Appendix: Layer-thickness balance for GaAs regrowth under Ge/Ni

Problem

Two wafers, A and B, carry a Ni film of thickness h_M = 20 nm on GaAs, covered by Ge. The Ge thickness h_S is 50 nm on wafer A and 30 nm on wafer B. Annealing is modelled as two successive reactions:

(1) 2 Ni + GaAs → Ni₂GaAs, until all Ni is bound
(2) Ni₂GaAs + 2 Ge → 2 NiGe + GaAs, until Ni₂GaAs or Ge runs out

The molar volumes are assumed model parameters. They refer to one mole of atoms for Ni and Ge, and to one mole of the written formula unit for the compounds:

V_M (Ni) = 6.6 cm³/mol
V_S (Ge) = 13.6 cm³/mol
V_G (GaAs) = 27 cm³/mol
V_T (Ni₂GaAs) = 38 cm³/mol
V_MS (NiGe) = 16 cm³/mol

The layers are flat, dense and of constant area. No atoms are lost, no other phases form, and the released GaAs regrows on the substrate as a uniform layer.

Find
(a) the GaAs depth consumed in reaction (1) and the thickness of the Ni₂GaAs layer;
(b) the least Ge thickness for full conversion;
(c) the regrown GaAs thickness, the final layers and the shift of the top surface on wafer A;
(d) the regrown GaAs thickness and the remaining Ni₂GaAs on wafer B.

Solution

Derivation. Let the intermediate phase be MₓGaAs, with x metal atoms per GaAs unit; here M = Ni, S = Ge and x = 2. A layer of thickness h and molar volume V holds the amount n = h/V per unit area. The metal film therefore supplies

n_M = h_M/V_M.

Each mole of MₓGaAs takes up x moles of M and one mole of GaAs. Reaction (1) thus forms n_M/x of MₓGaAs per area and consumes the same amount of GaAs. The consumed depth d and the intermediate layer thickness h_T are

d = n_M V_G/x, h_T = n_M V_T/x.

For reaction (2), write MₓGaAs + b S → c MS + g GaAs. The balance of M gives c = x, that of S gives b = c = x, and that of Ga gives g = 1. Converting the whole layer, n_M/x, therefore takes x · n_M/x = n_M of S. Setting h_S/V_S equal to n_M gives the least overlayer thickness:

h_S,min = h_M V_S/V_M.

If the overlayer is thinner than this, S runs out first. The converted fraction of MₓGaAs is then

f = min(1, h_S/h_S,min).

One mole of GaAs returns per mole of MₓGaAs converted, so the regrown thickness is

r = f h_M V_G/(x V_M).

For f = 1 this equals d: the GaAs surface returns to its original plane. The volumes V_T and V_MS do not enter r or h_S,min.

(a) The areal amount of Ni is

n_M = (20 nm)/(6.6 cm³/mol) = 3.03 × 10⁻⁷ mol/cm².

Hence

d = (3.03 × 10⁻⁷ mol/cm²)(27 cm³/mol)/2 = 4.09 × 10⁻⁶ cm = 40.9 nm,

h_T = (3.03 × 10⁻⁷ mol/cm²)(38 cm³/mol)/2 = 5.76 × 10⁻⁶ cm = 57.6 nm.

(b) The least Ge thickness is

h_S,min = (20 nm)(13.6 cm³/mol)/(6.6 cm³/mol) = 41.2 nm.

Wafer A exceeds this thickness and wafer B falls short of it.

(c) On wafer A, f = 1, and the regrown GaAs thickness is

r = (20 nm)(27 cm³/mol)/(2 × 6.6 cm³/mol) = 40.9 nm.

All Ni ends in NiGe, whose thickness is

h_MS = n_M V_MS = 48.5 nm.

The unreacted Ge measures

h_S − h_S,min = 8.79 nm.

Since the GaAs surface is back at its original plane, the shift of the top surface is the change in the total thickness above that plane:

Δ = n_M (V_MS − V_M − V_S) = −12.7 nm.

The negative sign means that the top surface sinks, because one mole of NiGe occupies less volume here than the Ni and Ge that form it.

(d) On wafer B the converted fraction is

f = (30 nm)/(41.2 nm) = 0.728.

The regrown GaAs thickness is

r = f d = 0.728 × 40.9 nm = 29.8 nm.

The Ni₂GaAs left over has the thickness

(1 − f) h_T = 15.7 nm.

The GaAs surface stays below its original plane by

d − r = 11.1 nm.

Result

For full conversion, the Ni film of 20 nm needs at least 41.2 nm of Ge and gives back 40.9 nm of GaAs. Wafer A meets this condition. Wafer B regrows 29.8 nm of GaAs and retains 15.7 nm of Ni₂GaAs. These thicknesses belong to the model with the assumed molar volumes and the two stated reactions.

The Ge thickness h_S is varied in the figure, which shows the regrown GaAs and the remaining Ni₂GaAs for a Ni film of 20 nm and the molar volumes above. Up to h_S,min the regrown thickness rises linearly while the Ni₂GaAs shrinks to zero. Beyond it, where wafer A lies, additional Ge regrows no more GaAs.

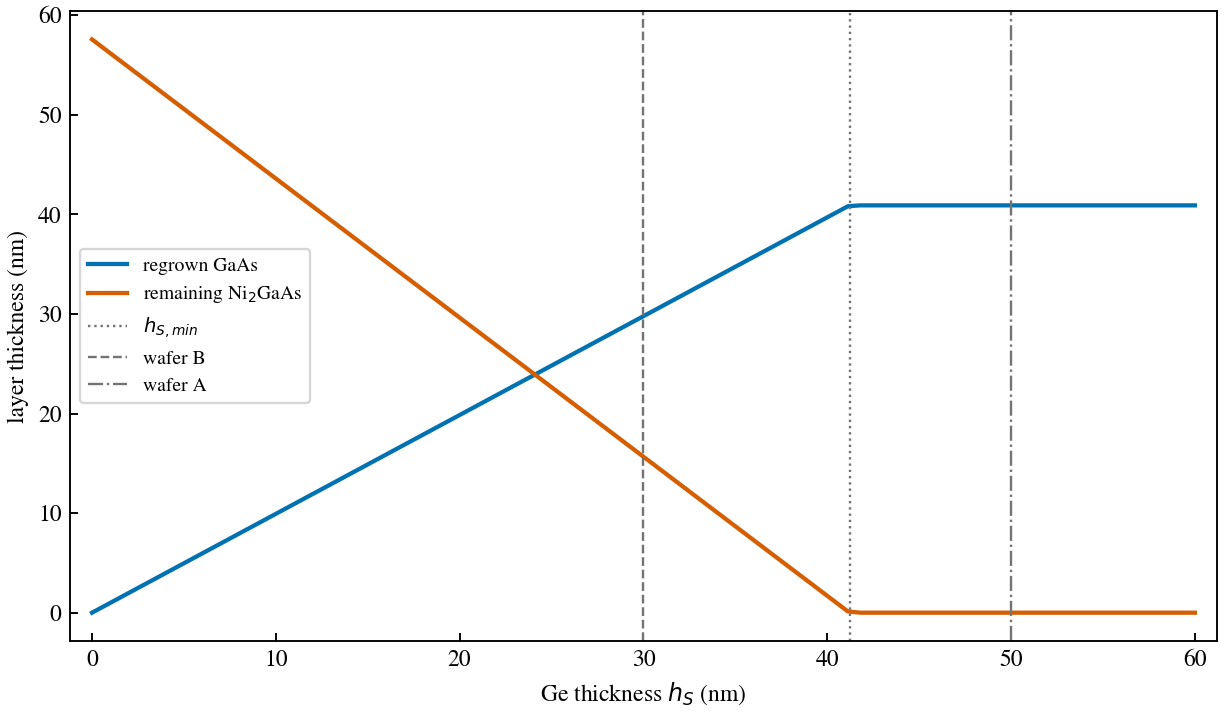

